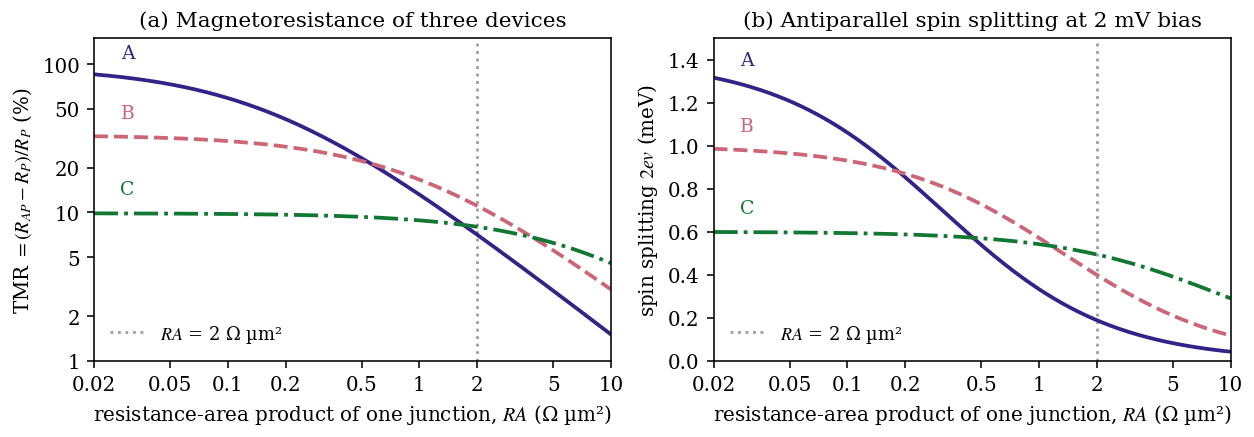

In a single Julliere junction, $\mathrm{TMR}=2P^2/(1-P^2)$: at fixed lead polarization $P$, barrier resistance drops out and the most polarized leads always win. Put a 5 nm silver island between two identical barriers, and electrons wait there for a time proportional to $RA$ while their spin relaxes in $\tau_\text{spin}$. At equal $\tau_\text{spin}$, higher $P$ still wins. A less polarized device overtakes at high $RA$ only if its $P^2\tau_\text{spin}$ is larger, as it is here at each step from A to C.

The curves come from a sequential-tunnelling model with three assumed parameter sets, each held fixed as $RA$ varies:

| Device | $P$ | $\tau_\text{spin}$ (ps) |
|---|---:|---:|
| A | 0.7 | 2 |
| B | 0.5 | 8.5 |
| C | 0.3 | 60 |

**For resistive readout**, choose the top curve in (a) at your $RA$. B's winning window runs from its crossing with A to its crossing with C.

**For the largest spin accumulation**, use (b). Both ends of B's window have moved to roughly one third of their $RA$ in (a), so long spin life pays off sooner.

The dotted line falls where the two purposes need different devices. There, B has about 0.8 of C's splitting. But the current change that reads out the splitting carries another factor of $P$: $0.8\times0.5/0.3\approx1.3$, which puts B ahead in readout.